\section*{Accelerator survival at the bottom of copper through-silicon vias}

\subsection*{Question}

Copper is plated in two vias with hemispherical bottoms of initial radii $R_1$ and $R_2$. In both, the copper front advances along its normal into the electrolyte with the same constant speed $V>0$ for a time $t=200$ s. The accelerator stays on the front: none is adsorbed from solution, none is buried, and none moves along the front. The leveller deactivates it at the first-order rate $L>0$, the same in both vias.

The coverage $\theta$ is the amount of active accelerator per unit area, divided by a fixed saturation value. It starts at $\theta_0>0$. The readings $q_i=\theta(t)/\theta_0$ below are made for the exercise and rounded to two decimals.

\begin{center}
\begin{tabular}{ccc}
Via & $R_i$ ($\mu$m) & $q_i$ \\ \hline
1 & 2 & 1.28 \\
2 & 5 & 0.97
\end{tabular}
\end{center}

The readings have independent standard uncertainties $\sigma=0.01$, rounding included. Radii and time are taken as exact.

\begin{enumerate}
\item[(a)] Derive the condition for the initial rate of change of the coverage to be positive, and the critical radii of spherical and cylindrical fronts.
\item[(b)] Infer $V$, $L$ and the critical radii.
\item[(c)] Propagate the reading errors to first order.
\item[(d)] Decide whether coverage initially increases on a hemispherical bottom of radius $R_2$, and on a cylindrical trench bottom of radius $R_1$ with the same $V$ and $L$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Threshold.}
Let $\kappa_1,\kappa_2$ be the initial principal curvatures, positive where the front is concave towards the electrolyte, and let $K=\kappa_1+\kappa_2$. After a time $\tau$, before the normals meet, an area element has changed by the factor $(1-\kappa_1V\tau)(1-\kappa_2V\tau)$. The active accelerator on it has changed by the factor $e^{-L\tau}$. Hence
\begin{equation}
\theta(\tau)=\frac{\theta_0\,e^{-L\tau}}{(1-\kappa_1V\tau)(1-\kappa_2V\tau)},
\qquad
\left.\frac{d\theta}{d\tau}\right|_{0}=(KV-L)\,\theta_0 .
\label{eq:law}
\end{equation}
The initial rate of change of the coverage is therefore positive exactly when $KV>L$. A spherical front has $K=2/R$ and a cylindrical one $K=1/R$, so for a positive initial rate the radius must lie below
\begin{equation}
\rho_{\rm s}=\frac{2V}{L}\quad\text{(sphere)},\qquad
\rho_{\rm c}=\frac{V}{L}\quad\text{(cylinder)}.
\end{equation}

\paragraph{(b) Inversion.}
Put $x=Vt$ and $\Lambda=Lt$. For a hemisphere, equation \eqref{eq:law} gives
\begin{equation}
\ln q_i=2\ln\frac{R_i}{R_i-x}-\Lambda .
\label{eq:data}
\end{equation}
The ratio of the two readings eliminates $\Lambda$. With $s=\sqrt{q_1/q_2}$,
\begin{equation}
s=\frac{R_1(R_2-x)}{R_2(R_1-x)}
\quad\Longrightarrow\quad
x=\frac{R_1R_2(s-1)}{sR_2-R_1},
\end{equation}
and equation \eqref{eq:data} for via 1 then yields
\begin{equation}
\Lambda=2\ln\frac{R_1}{R_1-x}-\ln q_1 .
\end{equation}
The readings give $x=0.397$ $\mu$m and $\Lambda=0.196$. Division by $t$ gives
\begin{equation}
V=1.99\ \text{nm/s},\qquad
L=9.80 \times 10^{-4}\ \text{s}^{-1}.
\end{equation}
The critical radii are $\rho_{\rm s}=4.05$ $\mu$m and $\rho_{\rm c}=2.03$ $\mu$m. Since $\rho_{\rm s}=2x/\Lambda$, the time $t$ cancels from both radii.

\paragraph{(c) Errors.}
Write $a_i=R_i-x$, $d=R_2-R_1$ and $\delta_i=\delta q_i/q_i$. Differentiating equation \eqref{eq:data} for both vias and subtracting gives
\begin{equation}
\delta_1-\delta_2=2\left(\frac1{a_1}-\frac1{a_2}\right)\delta x
\quad\Longrightarrow\quad
\delta x=\frac{a_1a_2}{2d}\,(\delta_1-\delta_2).
\end{equation}
Substitution into $\delta\Lambda=2\,\delta x/a_1-\delta_1$, with $a_2-d=a_1$, gives
\begin{equation}
\delta\Lambda=\frac{a_1\delta_1-a_2\delta_2}{d}.
\end{equation}
Both critical radii are proportional to $x/\Lambda$, so they share the relative error
\begin{equation}
\frac{\delta\rho}{\rho}=c_1\delta_1+c_2\delta_2,\qquad
c_1=\frac{a_1a_2}{2dx}-\frac{a_1}{d\Lambda},\qquad
c_2=\frac{a_2}{d\Lambda}-\frac{a_1a_2}{2dx}.
\end{equation}
Here $c_1=0.370$ and $c_2=4.73$. With $u_i=\sigma/q_i$, the independent reading errors add in quadrature:
\begin{align}
\frac{u(V)}{V}&=\frac{a_1a_2}{2dx}\sqrt{u_1^2+u_2^2}=4.0\,\%,\\
\frac{u(L)}{L}&=\frac{\sqrt{a_1^2u_1^2+a_2^2u_2^2}}{d\Lambda}=8.3\,\%,\\
\frac{u(\rho)}{\rho}&=\sqrt{c_1^2u_1^2+c_2^2u_2^2}=4.9\,\%.
\end{align}
The errors of $V$ and $L$ come from the same readings. Their relative covariance,
\begin{equation}
\frac{\operatorname{cov}(V,L)}{VL}=\frac{a_1a_2}{2d^2x\Lambda}\left(a_1u_1^2+a_2u_2^2\right),
\end{equation}
is positive and enters the variance of $\ln(V/L)$ with the factor $-2$. Treating $V$ and $L$ as independent would give 9.3\,\% for the critical radii, which is too large.

\paragraph{(d) Decision.}
The results are
\begin{equation}
\rho_{\rm s}=(4.05\pm0.20)\ \mu\text{m},\qquad
\rho_{\rm c}=(2.03\pm0.10)\ \mu\text{m}.
\end{equation}
The radius $R_2$ exceeds $\rho_{\rm s}$ by 4.8 standard uncertainties, so coverage on that hemispherical bottom initially decreases. For the cylindrical trench bottom, $R_1$ differs from $\rho_{\rm c}$ by less than one standard uncertainty. The estimate $R_1<\rho_{\rm c}$ favours an initial increase, but the readings do not settle its sign at that level.

The plot below shows the initial rate of change of the coverage, divided by $L\theta_0$, against the radius $R$ for spherical and cylindrical fronts, with the inferred $V=1.99$ nm/s and $L=9.80 \times 10^{-4}$ s$^{-1}$ held fixed. Each curve crosses zero at its critical radius. At $R_2$ the spherical curve lies clearly below zero, whereas at $R_1$ the cylindrical curve lies almost on the zero line.

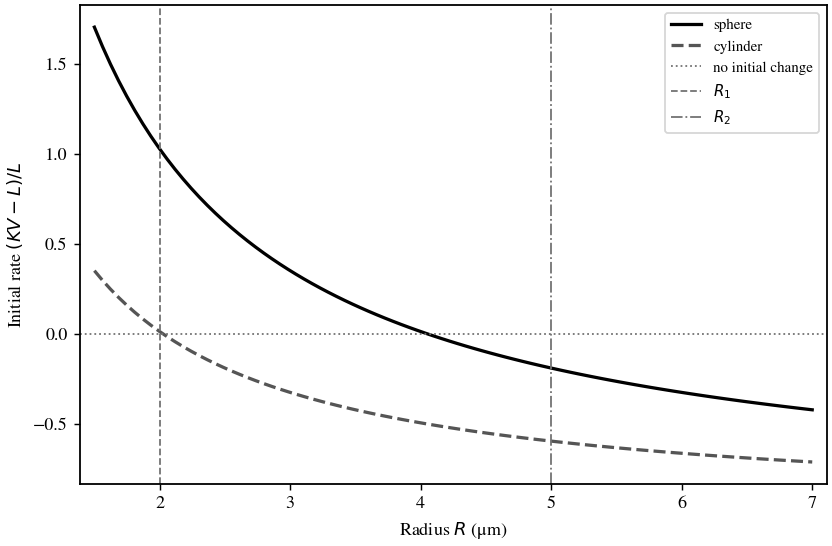

